# Andreev bound states of a short weak link

## Result and conventions

A normal contact joins two superconductors, $j=1,2$, with pair potentials $\Delta e^{i\chi_j}$, where $\chi_1=\phi/2$ and $\chi_2=-\phi/2$. Each side has $N$ orbital modes, and spin-rotation symmetry holds. Energies $E$ are measured from the Fermi level, and $e>0$. The spinor is (spin-up electron, spin-down hole), so the contact Hamiltonian $H$ appears as $\mathrm{diag}(H,-H^*)$. A star on a matrix means complex conjugation of its elements.

The $2N\times2N$ matrix $s(E)$ takes electron amplitudes entering the contact to those leaving it:

$$
s=\begin{pmatrix} r&t'\\ t&r'\end{pmatrix},\qquad
r_A=\begin{pmatrix}e^{i\phi/2}&0\\0&e^{-i\phi/2}\end{pmatrix},\qquad
\alpha=e^{-i\vartheta},\quad \vartheta=\arccos\frac{E}{\Delta}.
$$

The phase factors in $r_A$ multiply $N\times N$ unit matrices. For $|E|<\Delta$ the bound states satisfy

$$
D(E)\equiv\det\!\left[1-\alpha(E)^2\,r_A^*\,s(E)\,r_A\,s^*(-E)\right]=0. \tag{1}
$$

If $s$ is independent of energy and time-reversal symmetric, $s=s^T$, then

$$
E_n=\Delta\sqrt{1-\tau_n\sin^2(\phi/2)}, \tag{2}
$$

where $\tau_n$ are the eigenvalues of $tt^\dagger$, and the equilibrium current is

$$
I=\frac{e\Delta^2}{2\hbar}\sin\phi\sum_{n=1}^N\frac{\tau_n}{E_n}\tanh\frac{E_n}{2k_BT}. \tag{3}
$$

Here $\Delta$ is the gap at temperature $T$. The current sign is fixed by $V=(\hbar/2e)\,d\phi/dt$, with $IV$ the power delivered to the contact. For a slow isothermal phase change this power equals $dF/dt$, so

$$
I=\frac{2e}{\hbar}\frac{\partial F}{\partial\phi}. \tag{4}
$$

## Derivation A: matching scattered waves

### Andreev reflection

Take a superconductor at $x>0$ with phase $\chi$ and a mode of Fermi velocity $v$. In the Andreev approximation, the envelope on the branch with rightward Fermi momentum obeys

$$
\begin{pmatrix}-i\hbar v\partial_x&\Delta e^{i\chi}\\ \Delta e^{-i\chi}&i\hbar v\partial_x\end{pmatrix}
\begin{pmatrix}a\\b\end{pmatrix}=E\begin{pmatrix}a\\b\end{pmatrix}.
$$

A solution proportional to $e^{-\kappa x}$ requires $\hbar v\kappa=\sqrt{\Delta^2-E^2}=\Delta\sin\vartheta$. The first row then gives

$$
\frac ba=\frac{E-i\hbar v\kappa}{\Delta}e^{-i\chi}=\alpha e^{-i\chi}.
$$

On this branch the electron moves towards the superconductor and the hole moves away. An electron is therefore reflected as a hole with amplitude $\alpha e^{-i\chi}$. Reversing the sign of $v$ gives the other branch, where a hole is reflected as an electron with amplitude $\alpha e^{i\chi}$.

### The closed loop

A hole wave at energy $E$ is the complex conjugate of an electron wave at $-E$. Conjugation followed by the sign change in $-H^*$ preserves the direction of the group velocity, so the hole scattering matrix is $s^*(-E)$. With amplitudes labelled as entering or leaving the contact,

$$
e_{\rm out}=s(E)e_{\rm in},\quad h_{\rm in}=\alpha r_A^*e_{\rm out},\quad
h_{\rm out}=s^*(-E)h_{\rm in},\quad e_{\rm in}=\alpha r_Ah_{\rm out}.
$$

Elimination gives $e_{\rm out}=\alpha^2s(E)r_As^*(-E)r_A^*e_{\rm out}$. A nonzero solution exists when the determinant of one minus this product vanishes. Cyclic reordering inside the determinant gives (1).

### Reduction to channels

Let $s$ be constant and symmetric. The polar decomposition of a symmetric unitary matrix is

$$
s=u\,s_0\,u^T,\qquad u=\begin{pmatrix}U&0\\0&V\end{pmatrix},\qquad
s_0=\begin{pmatrix}-\sqrt{1-\mathcal T}&\sqrt{\mathcal T}\\ \sqrt{\mathcal T}&\sqrt{1-\mathcal T}\end{pmatrix},
$$

where $U,V$ are unitary and $\mathcal T=\mathrm{diag}(\tau_1,\dots,\tau_N)$. The matrix $u$ commutes with $r_A$, and $u^Tu^*=1$. Hence $u$ cancels from $D$, leaving one $2\times2$ determinant per channel. The product $M_n=r_A^*s_0r_As_0$ for one channel has

$$
\det M_n=1,\qquad \operatorname{tr}M_n=2(1-\tau_n)+2\tau_n\cos\phi
=2-4\tau_n\sin^2(\phi/2).
$$

Using $\det(1-\alpha^2M_n)=1-\alpha^2\operatorname{tr}M_n+\alpha^4$, one obtains

$$
D=\prod_n\alpha^2\left(2\cos2\vartheta-\operatorname{tr}M_n\right)
=\prod_n4\alpha^2\,\frac{E^2-E_n^2}{\Delta^2}, \tag{5}
$$

with $E_n$ from (2). The zeros are $\pm E_n$.

### The continuous spectrum

The current also requires the phase dependence of the states at $|E|>\Delta$. Collect the contact matrices and the Andreev reflections as

$$
S=\begin{pmatrix}s(E)&0\\0&s^*(-E)\end{pmatrix},\qquad
J=\begin{pmatrix}0&r_A\\r_A^*&0\end{pmatrix},\qquad D=\det(1-\alpha JS).
$$

Above the gap, flux conservation makes $\mathcal R=\alpha J$ one block of a unitary interface matrix

$$
\Sigma=\begin{pmatrix}\mathcal R&\mathcal T_1\\ \mathcal T_2&\mathcal R_2\end{pmatrix}.
$$

The second block index refers to propagating waves in the superconductors. Their full scattering matrix is

$$
S_{\rm tot}=\mathcal R_2+\mathcal T_2S(1-\mathcal RS)^{-1}\mathcal T_1.
$$

A Schur complement and the unitarity of $\Sigma$ give

$$
\begin{pmatrix}\mathcal RS-1&\mathcal T_1\\ \mathcal T_2S&\mathcal R_2\end{pmatrix}
=\Sigma\begin{pmatrix}S-\mathcal R^\dagger&0\\-\mathcal T_1^\dagger&1\end{pmatrix}
\;\Rightarrow\;
\det S_{\rm tot}=\det\Sigma\,\det S\,\frac{D^*}{D}. \tag{6}
$$

The sign is positive because $\mathcal R$ has even dimension $4N$. A gauge transformation of the normal-side electron and hole amplitudes removes $\chi_j$ from $\Sigma$ without changing $\det\Sigma$, so the phase difference enters (6) through $D$.

The Birman–Krein formula gives the density of scattering states, relative to a fixed reference, as $(2\pi i)^{-1}\partial_E\ln\det S_{\rm tot}$. Its phase-dependent part is thus $-\pi^{-1}\partial_E\arg D$. For $|E|>\Delta$, the decaying continuation of $\alpha$ is real, and every factor in (5) is positive. Hence $\arg D=0$, and the continuum density does not depend on $\phi$.

### Free energy and current

Filling the eigenstates of the spinor Hamiltonian with Fermi statistics gives $-k_BT\ln(1+e^{-E/k_BT})$ per state. Each pair $\pm E_n$ contributes

$$
-k_BT\ln\left[(1+e^{-E_n/k_BT})(1+e^{E_n/k_BT})\right]
=-2k_BT\ln\left(2\cosh\frac{E_n}{2k_BT}\right).
$$

The remaining terms are independent of $\phi$ at fixed $\Delta$. Therefore

$$
\frac{\partial F}{\partial\phi}=-\sum_n\frac{\partial E_n}{\partial\phi}\tanh\frac{E_n}{2k_BT},
\qquad \frac{\partial E_n}{\partial\phi}=-\frac{\Delta^2\tau_n\sin\phi}{4E_n}.
$$

Insertion in (4) gives (3).

## Derivation B: integrating out the superconductors

### The contact Green function

Now describe the contact by a finite Hermitian matrix $H$. A matrix $W$ couples it to the $2N$ lead modes and includes the square root of their constant normal density of states. No contact state is decoupled from the leads. For normal leads, the Green-function formula for scattering gives

$$
s(E)=1-2\pi iW^\dagger A^{-1}W,\qquad A=E-H+i\pi WW^\dagger. \tag{7}
$$

Conjugation at $-E$ gives the hole matrix

$$
s^*(-E)=1-2\pi iW^TB^{-1}W^*,\qquad B=E+H^*+i\pi W^*W^T.
$$

For a superconducting lead with a wide symmetric band, integration over the normal-state energy $\xi$ gives

$$
\int_{-\infty}^{\infty}d\xi
\begin{pmatrix}E-\xi&-\Delta e^{i\chi}\\-\Delta e^{-i\chi}&E+\xi\end{pmatrix}^{-1}
=-\frac{\pi}{\sqrt{\Delta^2-E^2}}
\begin{pmatrix}E&\Delta e^{i\chi}\\ \Delta e^{-i\chi}&E\end{pmatrix}.
$$

The term odd in $\xi$ vanishes by symmetric integration. The coupling is $W$ for electrons and $-W^*$ for holes. Subtracting the resulting self-energy gives the inverse contact Green function

$$
K=\begin{pmatrix}
E-H+\pi\cot\vartheta\,WW^\dagger&-\dfrac{\pi}{\sin\vartheta}Wr_AW^T\\
-\dfrac{\pi}{\sin\vartheta}W^*r_A^*W^\dagger&E+H^*+\pi\cot\vartheta\,W^*W^T
\end{pmatrix}. \tag{8}
$$

Bound states satisfy $\det K=0$.

### From the Green function to the determinant

Define $\mathcal W=\mathrm{diag}(W,W^*)$. Since $\cot\vartheta-i=\alpha/\sin\vartheta$,

$$
K=\begin{pmatrix}A&0\\0&B\end{pmatrix}
+\frac{\pi}{\sin\vartheta}\mathcal W(\alpha-J)\mathcal W^\dagger,
$$

with $J$ built from $r_A$ and $r_A^*$ as its upper-right and lower-left blocks. Let $S=\mathrm{diag}(s(E),s^*(-E))$. Sylvester's determinant identity and (7) give

$$
\det K=\det A\det B\,\det\!\left[1+\frac{(\alpha-J)(1-S)}{2i\sin\vartheta}\right].
$$

Because $2i\sin\vartheta=\alpha^{-1}-\alpha$ and $J^2=1$, the numerator over this common denominator is

$$
\alpha^{-1}-J-(\alpha-J)S
=\alpha^{-1}(1-\alpha J)(1+\alpha JS).
$$

Moreover, $\det(1-\alpha J)=(1-\alpha^2)^{2N}$. Collecting the scalar factors yields

$$
\det K=\frac{\det A\,\det B}{(1-\alpha^2)^{2N}}
\det\!\left[1-\alpha^2r_A^*s(E)r_As^*(-E)\right]. \tag{9}
$$

If $Av=0$ for real $E$, the imaginary part of $v^\dagger Av$ gives $W^\dagger v=0$, and then $Hv=Ev$. Such a vector would be a decoupled state, which the premise excludes. The same argument applies to $B$. For $|E|<\Delta$ the prefactor is finite and nonzero, so $\det K=0$ is equivalent to (1).

### Spectrum from two reflections

The short-junction limit drops $E$ beside $H$ and $\pi WW^\dagger$ in $A$, $B$ and $K$, while retaining $E/\Delta$ in $\vartheta$. For time-reversal symmetry choose real $H$ and $W$. Then $s=s^T$ is constant and $s^*=s^\dagger$.

Put $U=r_A^*sr_As^\dagger$, $\sigma=\mathrm{diag}(1,-1)$ in the lead index, and $\sigma'=s\sigma s^\dagger$. With $c=\cos(\phi/2)$ and $z=\sin(\phi/2)$,

$$
U=(c-iz\sigma)(c+iz\sigma'),\qquad
\frac{U+U^\dagger}{2}=c^2+\frac{z^2}{2}(\sigma\sigma'+\sigma'\sigma).
$$

Unitarity of $s$ gives

$$
\frac{\sigma\sigma'+\sigma'\sigma}{2}
=\begin{pmatrix}1-2t't'^\dagger&0\\0&1-2tt^\dagger\end{pmatrix}.
$$

Since $t'=t^T$, the two diagonal blocks have the same eigenvalues. Thus $(U+U^\dagger)/2$ has each eigenvalue $1-2\tau_nz^2$ twice.

The eigenvalues of $U$ form conjugate pairs. Indeed, $U^T=s^*r_Asr_A^*$ and $U^\dagger=sr_A^*s^*r_A$ are both similar, by cyclic reordering, to $r_A^*s^*r_As$. With $\cos2\vartheta_n=1-2\tau_nz^2$, the pairs are $e^{\pm2i\vartheta_n}$, and

$$
\det(1-\alpha^2U)=\prod_n(1-2\alpha^2\cos2\vartheta_n+\alpha^4)
=\prod_n4\alpha^2\left[\frac{E^2}{\Delta^2}-1+\tau_nz^2\right].
$$

Its zeros give (2).

### Current from the Matsubara sum

Integrating out the leads leaves, apart from terms independent of $\phi$,

$$
F=-k_BT\sum_{k=-\infty}^{\infty}\ln\det K(i\omega_k),
\qquad \omega_k=(2k+1)\pi k_BT,
$$

where $\omega_k$ is an energy. At $E=i\omega_k$, use $\sin\vartheta=\sqrt{1+\omega_k^2/\Delta^2}$ for both signs of $\omega_k$. The algebra leading to (9) remains valid. In the short-junction limit its phase-dependent factor is $\prod_n(\omega_k^2+E_n^2)$. Differentiation gives

$$
\frac{\partial F}{\partial\phi}
=-k_BT\sum_n\sum_k\frac{2E_n\,\partial_\phi E_n}{\omega_k^2+E_n^2}
=-\sum_n\frac{\partial E_n}{\partial\phi}\tanh\frac{E_n}{2k_BT},
$$

where the last step uses $k_BT\sum_k(\omega_k^2+E_n^2)^{-1}=\tanh(E_n/2k_BT)/(2E_n)$. Since (2) gives $\partial_\phi E_n=-\Delta^2\tau_n\sin\phi/(4E_n)$, equation (4) yields (3). Bound and continuum states are both contained in the Matsubara sum.

## Critical current and transition frequency

For one channel with $0<\tau<1$ at $T=0$, set $x=\sin^2(\phi/2)$. On $0<\phi<\pi$,

$$
I=\frac{e\Delta\tau}{\hbar}\sqrt{\frac{x(1-x)}{1-\tau x}}.
$$

The stationary condition is $1-2x+\tau x^2=0$. Its root in the interval is $x=1/(1+\sqrt{1-\tau})$. The current vanishes at both ends, so this root gives the maximum

$$
I_c=\frac{e\Delta}{\hbar}\left(1-\sqrt{1-\tau}\right).
$$

Promotion of the occupied level at $-E$ to the level at $+E$ costs $2E$. At $\phi=\pi$ the transition frequency is therefore

$$
f=\frac{2E}{h}=\frac{2\Delta}{h}\sqrt{1-\tau}.
$$

Consider a model single-channel superconducting metal contact with $\tau=$ 0.99 and an assumed gap $\Delta=$ 0.2 meV. At $\phi=\pi$ its Andreev level is $E=$ 0.0200 meV, and its transition frequency is $f=$ 9.67 GHz. The corresponding gap frequency $2\Delta/h$ is 96.7 GHz. At $T=0$ the model has $I_c=$ 43.8 nA, reached at $\phi=$ 0.805 $\pi$. At $\phi=\pi$ itself the current is zero because $\sin\phi=0$.

The Andreev level has its minimum at $\phi=\pi$, and the dip becomes deeper and sharper as the transmission grows. Plotted is the positive level of a single channel, in units of $\Delta$, against the phase difference, with $\tau$ fixed along each curve. For the model contact with $\tau=$ 0.99, the minimum lies at $E/\Delta=$ 0.100.

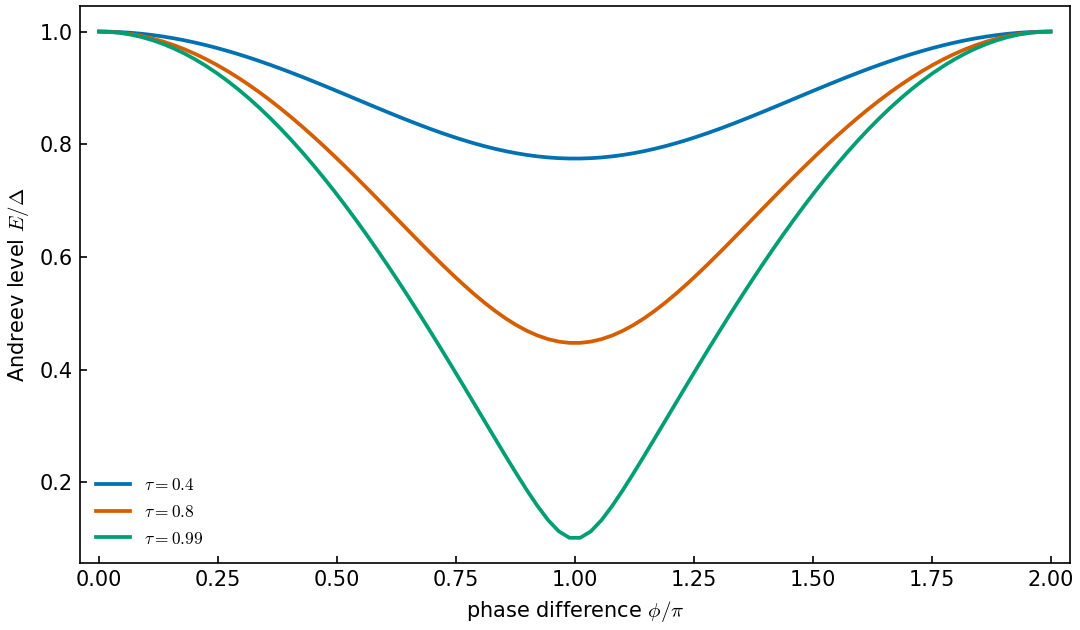

## What each route assumes

Both routes use mean-field superconductivity, spin-rotation symmetry, equal fixed gap magnitudes and a contact without interactions. Equation (1) permits an energy-dependent $s$. Equations (2) and (3) additionally require constant $s=s^T$.

**Derivation A** assumes a stepwise pair potential, the Andreev approximation and no normal reflection at the superconducting interfaces. The scattering matrix may come from any coherent normal contact. The current calculation uses the Birman–Krein formula to include the continuum.

**Derivation B** assumes a finite set of contact states, none decoupled, and leads with a wide symmetric band of constant normal density of states. It uses no wave matching at an interface. Its short-junction limit drops $E$ beside the contact Hamiltonian and its normal broadening, and its Matsubara sum includes the continuum without a separate density-of-states calculation.